## Roughness of a film that closes from random hemispherical nuclei

The roughness of a film that grows as equal hemispheres from randomly placed nuclei rises to a single maximum and then falls. With all nuclei present at the start, the mean thickness, the rms roughness, its maximum and its late decay follow from the distance between a substrate point and its nearest nucleus.

### Premises and conventions

1. The substrate is an infinite plane. Point nuclei lie on it as a homogeneous Poisson process of areal density $N$. The number of nuclei in a region of area $A$ is therefore Poisson distributed with mean $NA$, and the region is empty with probability $e^{-NA}$.
2. All nuclei exist before the first cycle, and none is added later.
3. Each deposition cycle adds to the film every point above the substrate that lies within a distance $g$ of the existing film. Bare substrate far from the film receives nothing.

By premise 3, the film after $n$ cycles consists of all points above the plane within a distance
$$R = ng$$
of some nucleus. It is a union of hemispheres of equal radius $R$. In the derivation $R$ is treated as a continuous variable.

Let $H$ be the film height above a fixed substrate point, with $H=0$ where the substrate is bare. The mean thickness is $h=\langle H\rangle$ and the rms roughness is $\sigma=\sqrt{\langle H^2\rangle-h^2}$. The averages run over the Poisson process. They are the same at every substrate point because the process is homogeneous, and they equal averages over an unbounded area because it is ergodic. Bare regions are included.

### Height and nearest nucleus

A nucleus at lateral distance $r<R$ from the chosen point puts a hemisphere of height $\sqrt{R^2-r^2}$ above it. This height falls with $r$, so the nearest nucleus, at distance $d$, sets the film height:
$$H=\begin{cases}\sqrt{R^2-d^2}, & d<R,\\ 0, & d\ge R.\end{cases}$$

The event $d>r$ means that a disk of radius $r$ is empty. Hence
$$P(d>r)=e^{-\pi N r^2},\qquad p(r)=2\pi N r\,e^{-\pi N r^2},$$
where $p$ is the probability density of $d$. The covered fraction of the substrate is
$$\theta=P(d<R)=1-e^{-\pi N R^2}.$$
The bare fraction is positive at every finite $R$, so closure of the infinite film is a limit, $\pi N R^2\to\infty$.

### The two moments

**Second moment.** Integration by parts, with $-e^{-\pi N r^2}$ as the antiderivative of $p$, gives
$$\langle H^2\rangle=\int_0^R (R^2-r^2)\,p(r)\,dr
=\Big[-(R^2-r^2)e^{-\pi N r^2}\Big]_0^R-\int_0^R 2r\,e^{-\pi N r^2}dr .$$
The bracket equals $R^2$, and the last integral equals $(1-e^{-\pi N R^2})/(\pi N)$. Thus
$$\langle H^2\rangle=R^2-\frac{1-e^{-\pi N R^2}}{\pi N}.$$

**Mean.** For $0\le z<R$, the height exceeds $z$ when $d^2<R^2-z^2$. The mean of a non-negative variable is the integral of this probability over $z$:
$$h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz .$$
Introduce the length $\ell$, the scaled radius $x$ and Dawson's function $D$:
$$\ell=\frac{1}{\sqrt{\pi N}},\qquad x=\frac{R}{\ell},\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}dt .$$
With $z=\ell t$ the mean becomes
$$h=R-\ell\,D(x).$$

**Variance.** Together the moments give
$$\boxed{\;\sigma^2=R^2-\frac{1-e^{-\pi N R^2}}{\pi N}-h^2\;}$$
In scaled form $\sigma^2=\ell^2F(x)$, where
$$F=x^2-\theta-(x-D)^2=2xD-D^2-\theta,\qquad \theta=1-e^{-x^2}.$$
The density enters $F$ through $x$ alone. All densities therefore share one roughness curve when lengths are measured in units of $\ell$.

### Early growth

For small $x$, the scaled second moment is $x^2-1+e^{-x^2}=x^4/2+O(x^6)$. Differentiating the definition of $D$ gives
$$D'=1-2xD,$$
so $D=x-\tfrac23x^3+O(x^5)$. The scaled mean $x-D$ is then of order $x^3$, and its square is of order $x^6$. Hence $F=x^4/2+O(x^6)$ and
$$\sigma\simeq R^2\sqrt{\frac{\pi N}{2}}\qquad(\pi N R^2\to0).$$

### Decay after closure

Substitute $t=x\sqrt{1-v}$ in the integral for $D$:
$$D(x)=\frac{x}{2}\int_0^1\frac{e^{-x^2v}}{\sqrt{1-v}}\,dv .$$
The factor $(1-v)^{-1/2}$ is integrable on $[0,1]$ and equals $1+\tfrac12v+\tfrac38v^2+O(v^3)$ near $v=0$. Watson's lemma, with $x^2$ as the large parameter, allows integration term by term:
$$D=\frac{1}{2x}\left[1+\frac{1}{2x^2}+\frac{3}{4x^4}+O(x^{-6})\right].$$
The two terms needed in $F$ are
$$2xD=1+\frac{1}{2x^2}+\frac{3}{4x^4}+O(x^{-6}),\qquad
D^2=\frac{1}{4x^2}+\frac{1}{4x^4}+O(x^{-6}).$$
Since $\theta=1-e^{-x^2}$ differs from 1 by less than any power of $1/x$,
$$F=\frac{1}{4x^2}+\frac{1}{2x^4}+O(x^{-6}).$$
Taking the square root and restoring the units gives
$$\boxed{\;\sigma=\frac{1}{2\pi N R}\left[1+\frac{1}{\pi N R^2}+O\!\left(\frac{1}{(\pi N R^2)^2}\right)\right]\;}$$

The leading term has a direct geometric reading. At fixed $d$, $R(R-H)\to d^2/2$ as $R\to\infty$. The variable $d^2$ is exponentially distributed, because $P(d^2>s)=e^{-\pi N s}$, and its standard deviation is $1/(\pi N)$. Dividing half of this by $R$ gives $1/(2\pi N R)$.

### The roughness maximum

$F$ vanishes at $x=0$ and tends to zero as $x\to\infty$. In between it is positive, because $H$ is not constant. A maximum therefore exists. To locate it, use $D'=1-2xD$ and $\theta'=2x(1-\theta)$:
$$\begin{aligned}
F'&=2D+2x(1-2xD)-2D(1-2xD)-2x(1-\theta)\\
&=2x\left[\theta-2D(x-D)\right]=4xD\,\varphi,
\end{aligned}$$
with
$$\varphi=\frac{\theta}{2D}-(x-D).$$
Since $4xD>0$ for $x>0$, stationary points of the roughness are zeros of $\varphi$.

**There is one zero.** Differentiation gives
$$\varphi'=\frac{x}{D}-\frac{\theta}{2D^2}-2xD .$$
At a zero of $\varphi$, $\theta/(2D)=x-D$, so that
$$\varphi'=\frac{x}{D}-\frac{x-D}{D}-2xD=1-2xD=D'.$$
The slope of $\varphi$ at any of its zeros thus has the sign of $D'$.

That sign changes once. At a stationary point of $D$, $D''=-2D-2xD'=-2D<0$, so every stationary point is a maximum and there can be at most one. Since $D'(0)=1$ and $D\to0$ at large $x$, there is one, at $x=x_D$. $D$ rises before it and falls after it.

- *Below $x_D$.* Near the origin $\varphi\simeq x/2>0$. A first zero would need $\varphi'\le0$, but there $\varphi'=D'>0$. Hence there is no zero.
- *At $x_D$.* Here $2xD=1$, so $2D\varphi=2D^2-e^{-x^2}=1/(2x^2)-e^{-x^2}$. This is positive because $x^2e^{-x^2}\le1/e<1/2$.
- *Above $x_D$.* At every zero $\varphi$ crosses downward. Two successive downward crossings are impossible for a continuous function, so there is at most one zero. There is at least one, because $F$ must fall from its positive values towards zero.

The roughness therefore rises up to a single maximum at $x_*$ and falls after it. The position is the positive root of
$$1-e^{-x_*^2}=2D(x_*)\left[x_*-D(x_*)\right],$$
which is $x_*=$ 1.391.

**Height of the maximum.** The definitions of $F$ and $\varphi$ imply $F=D^2-2D\varphi$. At $x_*$ the second term vanishes, and
$$\boxed{\;R_*=\frac{x_*}{\sqrt{\pi N}},\qquad \sigma_{\max}=\frac{D(x_*)}{\sqrt{\pi N}}=R_*-h_*\;}$$
with $D(x_*)=$ 0.4590 and $h_*=h(R_*)$. At the maximum the rms roughness equals the difference between the hemisphere radius and the mean thickness. The covered fraction at this stage is 85.6 %, whatever the density.

The maximum scales as $N^{-1/2}$, whereas the late roughness at fixed $R$ scales as $N^{-1}$. A fourfold nucleus density halves the peak and divides the leading late roughness by four.

### Numerical illustration: a model Ru film on TaN

Consider a model Ru film growing on TaN under the three premises. The nucleus density is assumed to be $N=$ 5 × 10¹² cm$^{-2}$ and the radial growth per cycle is assumed to be $g=$ 0.05 nm. The roughness is wanted at its maximum and after 200 cycles.

The length scale is $\ell=1/\sqrt{\pi N}=$ 2.52 nm. The maximum lies at $R_*=x_*\ell$, which corresponds to $R_*/g=$ 70.2 cycles on the continuous growth curve. After 200 cycles, $R=ng=$ 10 nm and $x=R/\ell=$ 3.96. The formulas for $h$, $\sigma$ and $\theta$ then give:

| Quantity | At the maximum | After 200 cycles |
|---|---:|---:|
| Hemisphere radius $R$ (nm) | 3.51 | 10 |
| Mean thickness $h$ (nm) | 2.35 | 9.67 |
| Rms roughness $\sigma$ (nm) | 1.16 | 0.343 |
| Bare fraction $e^{-\pi N R^2}$ | 0.144 | 1.51 × 10⁻⁷ |

For the later stage the leading decay law gives $1/(2\pi N R)=$ 0.318 nm, which is 7.1 % below the full result. Including the factor $1+1/(\pi N R^2)$ raises the estimate to 0.339 nm. Between the maximum and cycle 200, the roughness of the model film falls by a factor of 3.38.

The rms roughness $\sigma$ is plotted against the number of cycles $n$ for the model density and for densities four times lower and four times higher, with the growth per cycle held at $g=$ 0.05 nm. Each curve rises to a single maximum and then decays. Each fourfold increase in density halves the height of the peak and brings it forward to half the number of cycles.

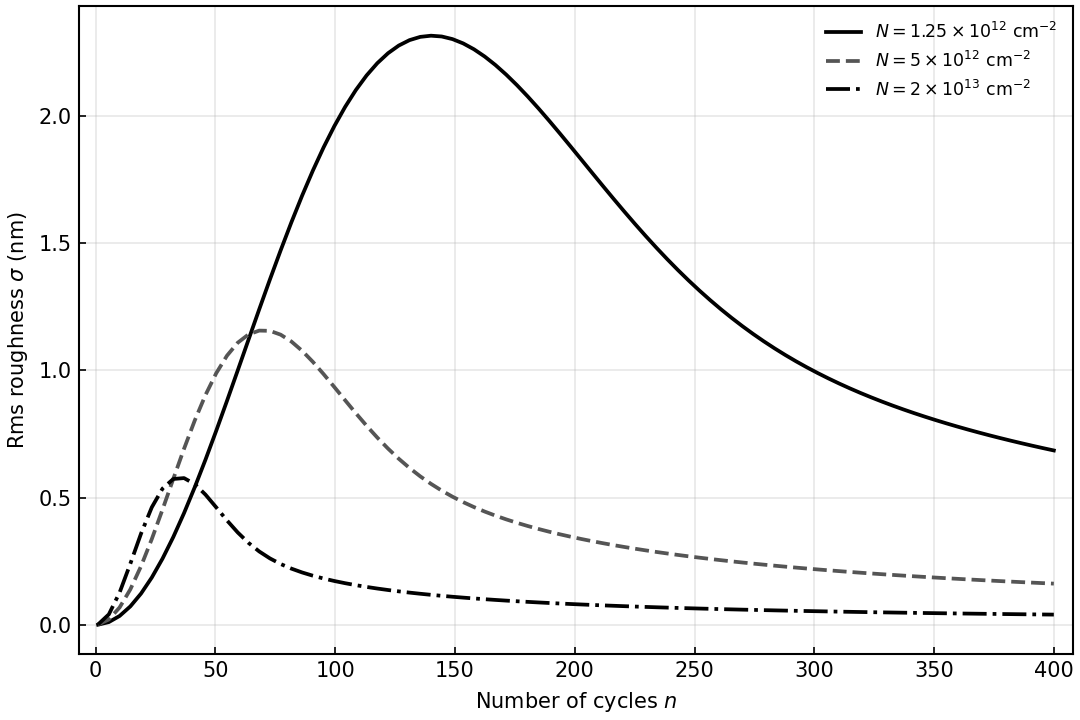

